# Site blocking in a non-interacting lattice gas

Forbidding double occupancy leaves the chemical diffusion coefficient of an interstitial solute unchanged, but slows down a labelled atom. The problems below derive both statements and then apply them to carbon in a model film of substoichiometric TiC$_x$.

**Model and conventions.**

- The interstitial sites form an fcc lattice with cubic cell edge $a$. Each site has 12 nearest neighbours, reached by the vectors $\nu$ of type $(a/2)(\pm1,\pm1,0)$ and permutations.
- The occupation number $n_r$ is 0 or 1, and the mean occupancy is $c$.
- An atom jumps to each given neighbour at rate $\Gamma$ if that site is empty. Otherwise the jump does not take place. There is no other interaction.
- $D_{\rm chem}$ relates the net flux of solute to its concentration gradient. $D^*$ is the long-time diffusion coefficient of one labelled atom at uniform $c$, and $D_0$ is that of an atom alone on the lattice.
- $s_\nu=+1,0,-1$ is the sign of the $x$ component of $\nu$. Four neighbours have $s_\nu=+1$, four have $s_\nu=-1$ and four have $s_\nu=0$.

## Problem 1. Chemical diffusion

Find the equation of motion of the mean occupancy $\rho_r=\langle n_r\rangle$, and from it $D_{\rm chem}$.

**Solution.** Site $r$ gains an atom from $r+\nu$ if $r+\nu$ is occupied and $r$ is empty. It loses one in the opposite case. Hence

$$\frac{d\rho_r}{dt}=\Gamma\sum_\nu\langle n_{r+\nu}(1-n_r)-n_r(1-n_{r+\nu})\rangle .$$

The products $n_rn_{r+\nu}$ cancel before any average is taken:

$$\frac{d\rho_r}{dt}=\Gamma\sum_\nu(\rho_{r+\nu}-\rho_r).$$

This equation is closed and linear, and $c$ does not appear in it. It is also the equation for the probability of finding a lone atom at $r$.

For a profile that varies slowly from site to site, expand $\rho_{r+\nu}$ to second order in $\nu$. The first-order terms cancel between $\nu$ and $-\nu$. Since $\sum_\nu\nu_x^2=8(a/2)^2=2a^2$, and the mixed sums $\sum_\nu\nu_x\nu_y$ vanish,

$$\frac{\partial\rho}{\partial t}=\Gamma a^2\nabla^2\rho,\qquad D_{\rm chem}=D_0=\Gamma a^2 .$$

The equality holds at every occupancy. No decoupling of averages was needed.

## Problem 2. Where the blocking went

Blocking does reduce the drift of the atoms under a force. Find the drift coefficient and the thermodynamic factor, and show that their product gives back $D_0$.

**Solution.** In equilibrium every arrangement of a given number of atoms has the same probability. Counting arrangements gives the chemical potential

$$\mu=\mu_0+k_BT\ln\frac{c}{1-c},\qquad \Phi=\frac{\partial(\mu/k_BT)}{\partial\ln c}=\frac1{1-c}.$$

Now let a weak uniform force act on all atoms of a periodic lattice. Along each jump direction, a line of sites has as many occupied–empty pairs as empty–occupied pairs. The total rate of leaving an arrangement therefore equals the total rate of entering it from equally probable arrangements, and the uncorrelated distribution stays stationary under the force.

In this state the target site of an attempted jump is empty with probability $1-c$. The mean drift velocity is thus $1-c$ times that of a lone atom. With $D_J$ defined as $k_BT$ times drift velocity per unit force,

$$D_J=(1-c)D_0,\qquad D_J\Phi=D_0=D_{\rm chem}.$$

The lower mobility and the larger thermodynamic driving force cancel. What remains is to find whether one labelled atom also moves with $D_J$.

## Problem 3. A labelled atom under a weak force

Let a force $F$ along $x$ act on the labelled atom alone. Express $D^*$ through the occupancy of its neighbouring sites.

**Solution.** A jump with $s_\nu=\pm1$ covers a distance $b=a/2$ along $x$. Detailed balance is met by the rates $\Gamma e^{\pm Fb/2k_BT}$. To first order these are

$$\Gamma_\nu=\Gamma(1+\epsilon s_\nu),\qquad \epsilon=\frac{Fb}{2k_BT}.$$

Let $k_\lambda$ be the stationary mean occupancy of the site at $\lambda$ relative to the labelled atom. Without force it equals $c$. To first order write

$$k_\lambda=c+\epsilon h_\lambda .$$

Reflecting $x$ reverses the force, so $h$ is odd under $x\to-x$. It is even in $y$ and $z$, hence $h_{-\lambda}=-h_\lambda$. The four forward neighbours are equivalent by rotation about $x$. Therefore $h_\nu=s_\nu h_1$ on the neighbours, with one unknown $h_1$.

The drift velocity to first order in $\epsilon$ is

$$v=b\sum_\nu s_\nu\Gamma_\nu(1-k_\nu)=8b\Gamma\epsilon\,(1-c-h_1).$$

The Einstein relation $D^*=k_BTv/F$, valid for a weak force on an equilibrium system, and $k_BT/F=b/2\epsilon$ give

$$D^*=4b^2\Gamma(1-c-h_1)=D_0(1-c-h_1).$$

A positive $h_1$ means that atoms accumulate in front of the labelled atom. This lowers $D^*$ below $(1-c)D_0$.

## Problem 4. The equation for the surroundings

Write the stationary equation for $k_\lambda$. Replace the mean of a product at two different sites by the product of the means, and linearise in $\epsilon$.

**Solution.** Two processes change the occupation at $\lambda\neq0$: jumps of the other atoms, and jumps of the labelled atom, which shift the origin. Divided by $\Gamma$, the stationary equation is

$$0=\sum_{\nu\ne-\lambda}(k_{\lambda+\nu}-k_\lambda)+\sum_\nu(1+\epsilon s_\nu)\langle(1-n_\nu)(n'_\lambda-n_\lambda)\rangle .$$

Here $n'_\lambda=n_{\lambda+\nu}$ is the occupation found at $\lambda$ after the labelled atom has jumped by $\nu$. For $\nu=-\lambda$ that site is the one just vacated, so $n'_\lambda=0$.

Define $\Delta h_\lambda=\sum_\nu(h_{\lambda+\nu}-h_\lambda)$ with $h_0=0$.

*Sites that are not neighbours of the labelled atom.* The first sum gives $\Delta h_\lambda$ and the second $(1-c)\Delta h_\lambda$. Together,

$$(2-c)\Delta h_\lambda=0 .$$

The factor $2-c$ adds the motion of the other atoms, weight 1, and that of the labelled atom, weight $1-c$.

*A neighbour site $\mu$.* The first sum lacks the term $h_0-h_\mu=-h_\mu$, so it gives $\Delta h_\mu+h_\mu$. In the second sum, two jumps need separate treatment:

- For $\nu=\mu$, use $(1-n_\mu)n_\mu=0$. The term becomes $(1+\epsilon s_\mu)(1-k_\mu)k_{2\mu}$.
- For $\nu=-\mu$, the term is $-(1-\epsilon s_\mu)(1-k_{-\mu})k_\mu$.

The first-order part of their sum is

$$(1-c)(h_{2\mu}-h_\mu)-2ch_\mu+2c(1-c)s_\mu .$$

The corresponding two terms of $(1-c)\Delta h_\mu$ are $(1-c)(h_{2\mu}-2h_\mu)$. The difference is $(1-3c)h_\mu+2c(1-c)s_\mu$. Collecting everything,

$$(2-c)\Delta h_\mu+(2-3c)h_\mu+2c(1-c)s_\mu=0 .$$

## Problem 5. Solving for the correlation factor

Solve for $h_1$ and write $D^*=D_0(1-c)f(c)$.

**Solution.** The equations of Problem 4 have the form of a lattice Poisson equation with sources on the neighbour sites:

$$-\Delta h_\lambda=q\sum_\mu s_\mu\delta_{\lambda\mu},\qquad q=\frac{(2-3c)h_1+2c(1-c)}{2-c}.$$

At the origin both sides vanish, because $h$ is odd. Measure site vectors in units of $a/2$, so that their components are integers. Let $\langle\cdots\rangle_\theta$ be the average over $-\pi<\theta_x,\theta_y,\theta_z<\pi$. With

$$S=\sum_\mu s_\mu e^{i\theta\cdot\mu},\qquad \omega=\sum_\nu(1-\cos\theta\cdot\nu),$$

the solution that vanishes far away is $h_\lambda=q\langle e^{i\theta\cdot\lambda}S^*/\omega\rangle_\theta$. Multiply by $s_\lambda$ and sum over the neighbours. The left side becomes $8h_1$, so

$$h_1=gq,\qquad g=\frac18\left\langle\frac{|S|^2}{\omega}\right\rangle_\theta .$$

The number $g$ depends on the lattice and not on $c$. Inserting $q$ and solving the linear equation,

$$h_1=\frac{2c(1-c)g}{(2-c)-(2-3c)g}.$$

Then $f=1-h_1/(1-c)$. Since $2-3c=(2-c)-2c$, the fraction simplifies to

$$f(c)=\frac{(2-c)(1-g)}{(2-c)(1-g)+2cg}=\left[1+\frac{c}{2-c}\,\frac{2g}{1-g}\right]^{-1}.$$

The vacancy correlation factor $f_0$ is the limit of $D^*/[(1-c)D_0]$ as $c\to1$. The formula gives

$$f_0=\frac{1-g}{1+g},\qquad \frac{2g}{1-g}=\frac{1-f_0}{f_0},$$

and with it the Nakazato–Kitahara interpolation

$$\boxed{D^*=D_0(1-c)f(c),\qquad f(c)=\left[1+\frac{c\,(1-f_0)}{(2-c)f_0}\right]^{-1}}$$

## Problem 6. The two exact ends

The product replacement of Problem 4 is an approximation at general $c$. Show that it becomes exact in leading order at both ends of the composition range.

**Solution.** *Few atoms.* The mean of a product of two background occupations is of order $c^2$, and so is its replacement. All terms of order $c$ are therefore treated exactly. Expanding the result,

$$\frac{D^*}{D_0}=1-\frac{1+f_0}{2f_0}\,c+O(c^2).$$

Both the value at $c=0$ and the initial slope are exact.

*Few vacancies.* Let $w=1-n$. For $\nu\neq\pm\lambda$, the average in Problem 4 is

$$\langle w_\nu(w_\lambda-w_{\lambda+\nu})\rangle,$$

which is of order $(1-c)^2$. The two special jumps give $w_\lambda-w_\lambda w_{2\lambda}$ and $-w_{-\lambda}+w_{-\lambda}w_\lambda$. Their single-vacancy terms are linear and need no replacement. Hence

$$\frac{D^*}{D_0}=(1-c)f_0+O\big((1-c)^2\big)$$

holds with the exact $f_0=(1-g)/(1+g)$.

Between the ends, $c/(2-c)$ increases with $c$. For $0<f_0<1$ the interpolated $f(c)$ therefore falls steadily from 1 to $f_0$.

The comparison with Problem 2 is now complete: $D^*/D_J=f(c)$. Multiplying $D^*$ by the thermodynamic factor gives $D_0f(c)$, which differs from $D_{\rm chem}=D_0$ by the correlation factor.

## Problem 7. The number $f_0$ for the fcc interstitial lattice

Reduce $g$ to a double integral and evaluate $f_0$.

**Solution.** Write $c_i=\cos\theta_i$. Summing over the neighbours,

$$S=4i\sin\theta_x\,(c_y+c_z),\qquad \omega=12-4(c_xc_y+c_yc_z+c_zc_x),$$

$$g=\left\langle\frac{\sin^2\theta_x\,(c_y+c_z)^2}{2(3-c_xc_y-c_yc_z-c_zc_x)}\right\rangle_\theta .$$

Set $A=3-c_yc_z$ and $B=c_y+c_z$. The denominator is then $2(A-Bc_x)$, and the average over $\theta_x$ follows from

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{\sin^2\theta_x}{A-B\cos\theta_x}\,d\theta_x=\frac{A-\sqrt{A^2-B^2}}{B^2}\qquad(A>|B|>0).$$

The factor $B^2$ cancels:

$$g=\frac1{2\pi^2}\int_0^\pi\!\!\int_0^\pi\left(A-\sqrt{A^2-B^2}\right)d\theta_y\,d\theta_z .$$

Numerical integration gives $g=$ 0.1227 and

$f_0=(1-g)/(1+g)=$ 0.7815.

## Problem 8. Carbon in a TiC$_x$ film

A model TiC$_x$ film in a gate stack has thickness $L=$ 20 nm and is held at 1500 K. Its titanium atoms are taken as a fixed fcc lattice, with one octahedral carbon site per titanium atom. These sites form an fcc lattice with the same cell edge $a$, and $c=x$.

The following parameters are assumed: $a=$ 0.43 nm, attempt frequency $\nu_0=$ 10¹³ s⁻¹ and jump barrier $E_m=$ 4 eV, the same at every $x$. Carbon atoms block sites but do not otherwise interact. Both faces of the film are impermeable to carbon, and isotopes are assumed to jump at equal rates.

(a) How fast does a composition profile across the film level out?

(b) How fast does an isotope profile level out at uniform $x$?

(c) A made-up pair of measurements gives the ratio of the two relaxation times, composition over isotope, as $R=$ 0.25. Find $x$.

**Solution.** The rate is $\Gamma=\nu_0e^{-E_m/k_BT}=$ 0.364 s⁻¹. With $D_0=\Gamma a^2$ this gives

$D_{\rm chem}=D_0=$ 6.72 × 10⁻²⁰ m²/s.

**(a)** Let $z$ run across the film from 0 to $L$. The slowest profile with zero flux at both faces is $\cos(\pi z/L)$. In the diffusion equation it decays as $e^{-t/\tau}$ with $\tau=L^2/(\pi^2D)$. For the composition,

$\tau_{\rm chem}=L^2/(\pi^2D_0)=$ 603 s.

This time is the same for every mean composition. Because $D_{\rm chem}$ is constant, it also does not depend on the amplitude of the profile, as long as $0\le x\le1$ everywhere.

**(b)** At uniform $x$ each labelled atom spreads with $D^*$. Labels do not alter the jumps, so this holds for any number of labelled atoms. The mean label profile is the sum of their single-atom probabilities, because averaging is linear, and it obeys the diffusion equation with $D^*$. Its relaxation time is

$$\tau^*=\frac{\tau_{\rm chem}}{(1-x)f(x)} .$$

| $x$ | $f(x)$ | $D^*/D_{\rm chem}$ | $\tau^*$ (s) |
|---|---|---|---|
| 0.6 | 0.893 | 0.357 | 1690 |
| 0.8 | 0.843 | 0.169 | 3580 |
| 0.95 | 0.798 | 0.0399 | 1.51 × 10⁴ |

Towards $x=1$ the isotope time diverges as $1/[(1-x)f_0]$, while the composition time stays fixed.

Can the thermodynamic factor $\Phi=1/(1-x)$ turn the isotope coefficient $D^*$ into $D_{\rm chem}$? The figure shows both coefficients, together with $D_J$ and the product $D^*\Phi$, in units of $D_0$ against $x$ for the fcc value $f_0=$ 0.7815. The factor lifts $D_J$ exactly to the level line $D_{\rm chem}$, but $D^*$ lies below $D_J$ between the ends, and $D^*\Phi$ falls steadily from 1 to $f_0$.

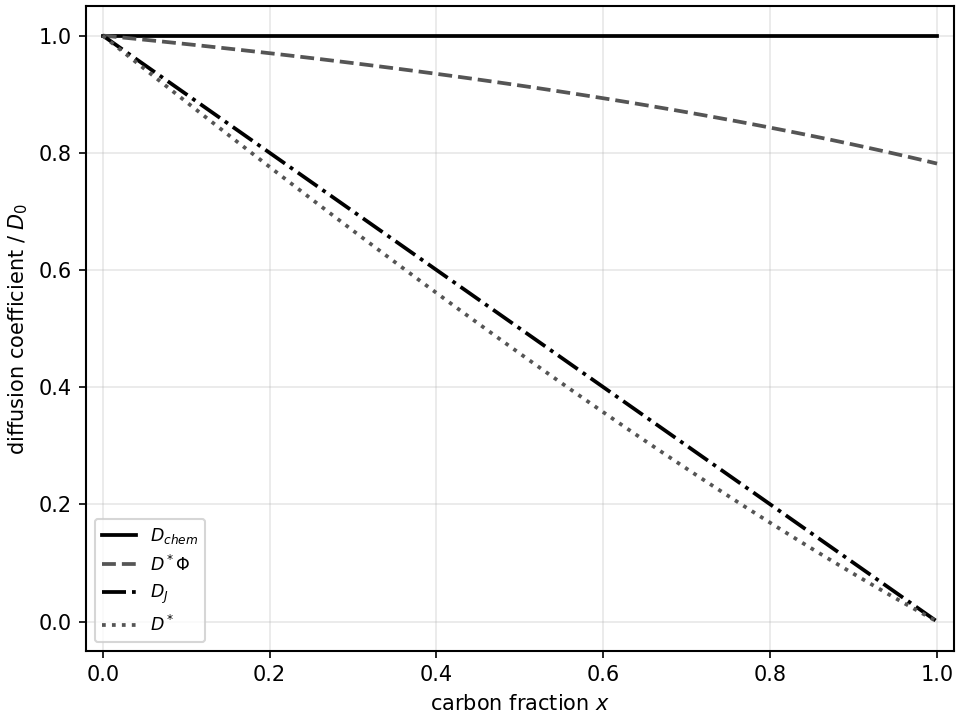

**(c)** The ratio is $R=\tau_{\rm chem}/\tau^*=(1-x)f(x)$. Clearing the denominator of $f$ gives the quadratic

$$f_0x^2-\beta x+2f_0(1-R)=0,\qquad \beta=3f_0+R(1-2f_0).$$

For $0<R<1$ the left side is positive at $x=0$ and equals $-R$ at $x=1$. One root lies between, and it is the smaller one:

$$x=\frac{\beta-\sqrt{\beta^2-8f_0^2(1-R)}}{2f_0}.$$

The result is $x=$ 0.711. Setting $f=1$ would give $x=1-R=$ 0.750, which is too high because the correlated return jumps would be counted as additional blocking.

In this model the absolute times depend on the assumed $a$, $\nu_0$ and $E_m$. These cancel in $R$, which depends on $x$ and the lattice number $f_0$ alone.